Equivalent crystallisation time of a spike anneal

Premises and conventions

An amorphous HfO2 film is heated linearly from T0 to the peak temperature Tp at the rate b1 and cooled linearly back to T0 at the rate b2, with no hold at the peak. Both rates are positive magnitudes. At constant temperature the crystallised fraction obeys the Avrami law

X = 1 − exp[−(Kt)^n],  K(T) = K0 exp(−E/kT).

K stands inside the power, so it has the unit 1/s, and E is the activation energy of K, not of K^n. The equivalent time t_eq is the length of a hold at Tp that gives the same X as the whole spike.

The peak is at 900 °C, or Tp = 1173.15 K, with b1 = 150 K/s and b2 = 75 K/s. The model film has the assumed parameters E = 4 eV, K(Tp) = 1.5 s⁻¹, n = 3 and T0 = 300 K. The fractions below are therefore those of the model.

Wrong attempt

The following argument is wrong and reaches a wrong answer.

(W1) The isothermal law is written as −ln(1 − X) = K^n t^n.

(W2) The factor that carries the temperature is K^n. The equivalent hold is therefore taken to satisfy
K(Tp)^n t_w = ∫ K(T(t))^n dt.

(W3) Near the peak, 1/T is linearised about Tp:
[K(T)/K(Tp)]^n ≈ exp[−nE(Tp − T)/(kTp²)].
Integration over the heating and cooling legs gives
t_w = (kTp²/(nE)) (1/b1 + 1/b2).

(W4) The isothermal law with this time gives X_w = 1 − exp[−(K(Tp) t_w)^n].

For the stated spike, t_w = 0.198 s and X_w = 0.0257. The film would appear to be almost wholly amorphous, with a crystallised share of 2.57 %.

The symptom

A rule for varying temperature must also hold for a constant one. Let the film spend a time t1 at a fixed temperature T1 < Tp, where K has the value K1. The isothermal law gives

−ln(1 − X) = (K1 t1)^n.

Rule (W2) converts this hold into a time t_w = (K1/K(Tp))^n t1 at Tp. Put into the isothermal law at Tp, this time gives

−ln(1 − X) = [K(Tp) t_w]^n = (K1 t1)^n (K1/K(Tp))^(n(n−1)).

The last factor should be 1. For n = 3 and K1 = K(Tp)/2 it is 1/64. The rule thus contradicts the law from which it started. For K1 ≠ K(Tp) and n > 0 the contradiction vanishes only at n = 1.

A check of units does not reveal the fault: ∫ K^n dt has the unit s^(1−n), and division by K(Tp)^n turns it into a time.

The faulty line

The fault lies in (W2), where the rate is raised to the Avrami power before it is integrated over time. The line must read

K(Tp) t_eq = ∫ K(T(t)) dt,

and the power n acts on the finished integral. The isokinetic premise shows why.

Mended derivation

1. The isokinetic premise. Nuclei form at random places, at a rate I = iK per area and time, and grow as discs through the film thickness with the radial velocity G = gK. Here i and g are constants, so nucleation and growth share one temperature dependence. There are no nuclei at the start, and the film is laterally large compared with the discs.

2. Reduced time. Define τ(t) = ∫ K dt, taken from the start of the anneal to t. A disc born at t′ has at time t the radius g(τ − τ′), where τ′ = τ(t′). The extended fraction, which counts overlapping discs in full, is

Xe = ∫ πg²(τ − τ′)² iK dt′ = πig² ∫ (τ − τ′)² dτ′ = (πig²/3) τ³,

where τ′ runs from 0 to τ. The scale of K is fixed by πig²/3 = 1, so that Xe = τ³. For growth in m dimensions the square becomes an m-th power, and the same steps with the corresponding scale of K give Xe = τ^n with n = m + 1.

3. Crystallised fraction. For randomly placed nuclei, Avrami's relation X = 1 − exp(−Xe) gives

X = 1 − exp[−(∫ K dt)^n].

At constant temperature τ = Kt, and the isothermal law returns. Since X rises strictly with τ, two anneals give the same X exactly when their values of τ agree. This is the mended line.

4. The integral over the legs. On the heating leg dt = dT/b1. The cooling leg covers the same temperatures with dt = −dT/b2, and reversing its limits makes its contribution positive. Hence

t_eq = (1/b1 + 1/b2) ∫ exp[−(E/k)(1/T − 1/Tp)] dT,

with T from T0 to Tp. Set x = E/(kTp) and u = (E/k)(1/T − 1/Tp). Then T = Tp/(1 + u/x), and

t_eq = (kTp²/E) (1/b1 + 1/b2) J,
J = ∫ e^(−u) (1 + u/x)^(−2) du,

with u from 0 to U = x(Tp/T0 − 1).

5. Leading order. The factor (1 + u/x)^(−2) is at most 1 and at least 1 − 2u/x. Therefore

1 − 2/x − e^(−U) < J < 1.

For fixed T0/Tp < 1, J tends to 1 as kTp/E tends to 0. To leading order in kTp/E,

t_eq = (kTp²/E) (1/b1 + 1/b2),
X = 1 − exp[−(K(Tp) t_eq)^n].

The time does not contain n. The bounds also show that the leading form overestimates the full integral.

Size of the error

The two leading-order times differ by the factor n:

t_w/t_eq = 1/n.

The extended fraction contains the n-th power of the time, so the slip lowers it by the factor n^n, which is 27 for n = 3. For the stated spike:

Equivalent time, mended: 0.593 s
Equivalent time, wrong: 0.198 s
Crystallised fraction, mended: 0.505
Crystallised fraction, wrong: 0.0257

The wrong fraction is too small by a factor of 19.6. Numerical integration over both legs, without the leading-order step, gives t_eq = 0.565 s and X = 0.456. The correction to the leading form is thus far smaller than the error from the slip.

The error can also be stated as a shift of the peak temperature. Let the mended fraction X = 0.505 be the permitted limit, with b1, b2, E and K0 unchanged. The wrong formula reaches this limit at a peak Tp′ given by

K(Tp′) Tp′²/n = K(Tp) Tp².

Its solution is 931.8 °C, which is 31.8 K above the stated peak. At Tp′ the mended formula leaves an amorphous fraction of 5.6 × 10⁻⁹. The wrong rule would therefore admit a spike that crystallises the model film almost completely.

The crystallised fraction X from the mended and the wrong leading-order formula is plotted against the peak temperature, with b1 = 150 K/s, b2 = 75 K/s, E = 4 eV, n = 3 and K0 held fixed. The wrong curve rises at higher peak temperatures than the mended one, and at the permitted limit the two lie 31.8 K apart. Where the wrong curve reaches this limit, the mended one is already close to 1.

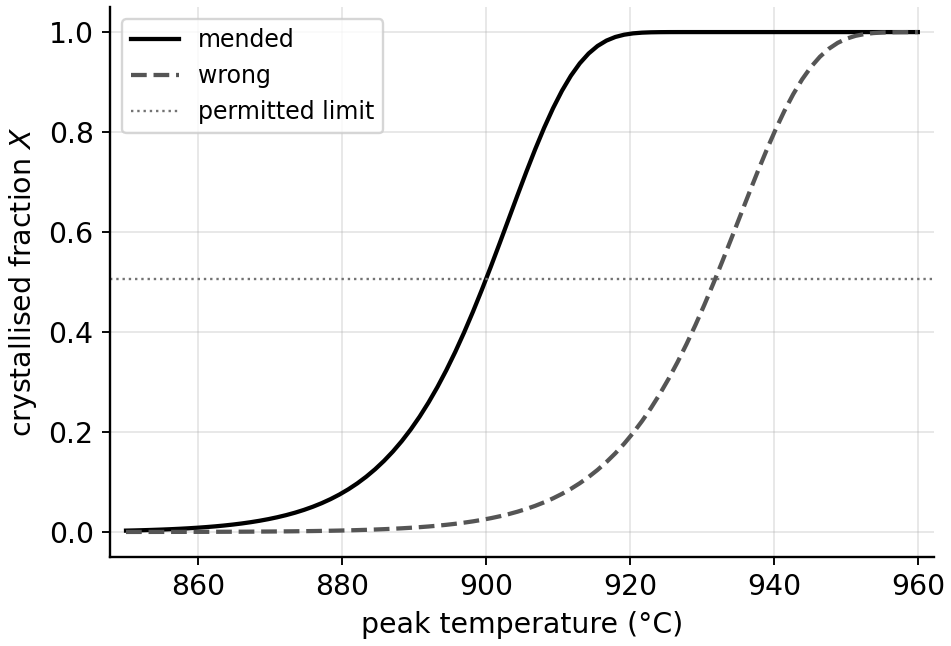

